Where the cos θ law needs a degenerate oxygen p shell: notes on Mn–O–Mn in LaMnO₃

I take one Mn–O–Mn bridge of LaMnO₃, bent by GdFeO₃ tilts to an angle θ with 90° < θ ≤ 180°. The assumption I want to test is that the three oxygen p levels coincide.

**Setup**

I use orthogonal orbitals, two-centre Slater–Koster integrals and no direct Mn–Mn term. Downfolding is done at a fixed energy E above the p levels εₚ, with Δₚ = E − εₚ > 0. "Hopping" means the off-diagonal element of the downfolded electron Hamiltonian at that E:

t(i,j) = Σₚ V(i,p) V(j,p) / Δₚ

I put x along the Mn–Mn line, y along the bisector of the bond angle and z normal to the bridge plane. With s = sin(θ/2) and c = cos(θ/2), the unit vectors from O to the two Mn are

n₁ = (−s, c, 0), n₂ = (s, c, 0).

Turning each by +90° about z gives the in-plane π directions

m₁ = (−c, −s, 0), m₂ = (−c, s, 0).

The σ orbital on each Mn points along its own bond and couples with Vpdσ to the p component along n. The in-plane π orbital couples with Vpdπ to the component along m, and the out-of-plane π orbital with Vpdπ to p_z. I assume that both Mn frames share the normal z. The σ–σ element does not need this, because the σ orbital is unchanged by a turn about its own bond.

**Where the assumption enters**

If Δx = Δy = Δz = Δ, the denominator leaves the sum. What remains is Σₚ |p⟩⟨p|, the identity in the p shell, so each hopping is a scalar product of two directions:

σ–σ: Vpdσ² cos θ / Δ
in-plane π–π: Vpdπ² cos θ / Δ
σ₁–π₂: Vpdσ Vpdπ sin θ / Δ (π₁–σ₂ has the opposite sign)
out-of-plane π–π: Vpdπ² / Δ

So the cosine comes from n₁·n₂, and it needs equal weights on p_x and p_y.

**Dropping it**

I now let p_x lie above p_y by δ, keeping x, y and z as the principal axes of the p shell:

Δx = Δ − δ/2, Δy = Δ + δ/2.

The σ–σ sum becomes

t_σσ = Vpdσ² (−s²/Δx + c²/Δy) = Vpdσ² (Δ cos θ − δ/2) / (Δ² − δ²/4).

For |δ| ≪ 2Δ, the first-order result is

t_σσ ≈ Vpdσ² [cos θ/Δ − δ/(2Δ²)].

At fixed δ the correction does not depend on angle, because s² and c² add up to 1. Since cos θ is negative here, a positive δ increases |t_σσ|: p_x carries the larger share of the hopping and has moved closer to E. The relative change is δ/(2Δ|cos θ|).

The same algebra gives +Vpdπ² δ/(2Δ²) for in-plane π–π, which lowers its magnitude by the same fraction. The σ–π term has no first-order change, because its p_x and p_y parts are equal and their shifts cancel. Out-of-plane π–π becomes Vpdπ²/Δz, still independent of angle at fixed Δz.

If both bonds have length d and Vpdσ and Vpdπ scale as d^(−7/2), all these hoppings scale as d⁻⁷ at fixed θ and fixed Δₚ. The splitting leaves that power alone.

**Size for the tilted bridge**

I have no measured inputs, so these are assumed model parameters: θ = 155°, Δ = 4 eV, δ = 0.6 eV and |Vpdσ| = 1.5 eV.

Degenerate p shell: |t_σσ| = 0.510 eV
First-order correction: +42.2 meV, or 8.28 percent
Full expression in δ: |t_σσ| = 0.555 eV, or 8.89 percent above the degenerate value

Reversing the sign of δ reverses the first-order correction.

**Does the tilt dependence change?**

That depends on how δ varies with θ, so I check two cases.

(a) δ stays fixed while the bridge bends. Relative to the straight bridge, the fractional loss of |t_σσ| is

(1 − |cos θ|) / (1 + δ/(2Δ)).

The loss is 9.37 percent for the degenerate shell and 8.72 percent with the splitting.

(b) The two bonds make the splitting: each Mn raises the p component pointing at it by u. The shift operator is u(n₁n₁ᵀ + n₂n₂ᵀ), which is diagonal in x and y, with δ = −2u cos θ and a mean in-plane shift u that does not depend on θ. With that mean included in Δ,

t_σσ = Vpdσ² cos θ (Δ + u) / (Δ² − u² cos² θ) ≈ (Vpdσ² cos θ/Δ)(1 + u/Δ).

To first order the cosine survives and its prefactor is rescaled. If u is chosen to give the same δ at 155°, the first-order correction there is again 8.28 percent, but the fractional loss on bending stays at 1 − |cos θ|.

Cases (a) and (b) are compared here through the full expressions for |t_σσ|, each divided by the degenerate value Vpdσ² |cos θ|/Δ, at Δ = 4 eV with δ = 0.6 eV held fixed in (a) and u = 0.331 eV in (b). A level line means that the cosine law holds up to a prefactor: (b) stays nearly level, while (a) climbs as the bridge bends. The two curves cross at 155°, where u was chosen to give the same δ.

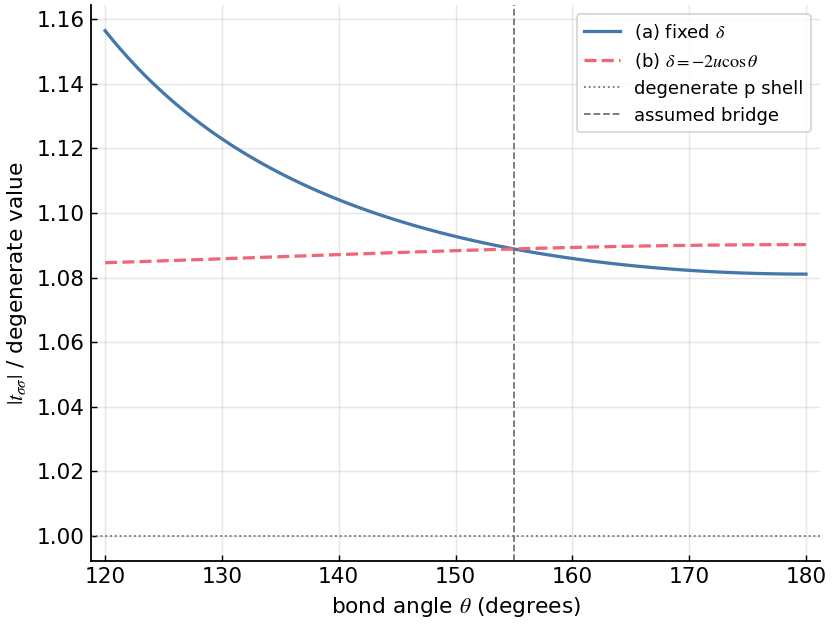

My conclusion for this model is that p-shell splitting changes the size of the σ–σ hopping in both cases, while a first-order departure from the cosine law requires a δ that does not itself follow cos θ.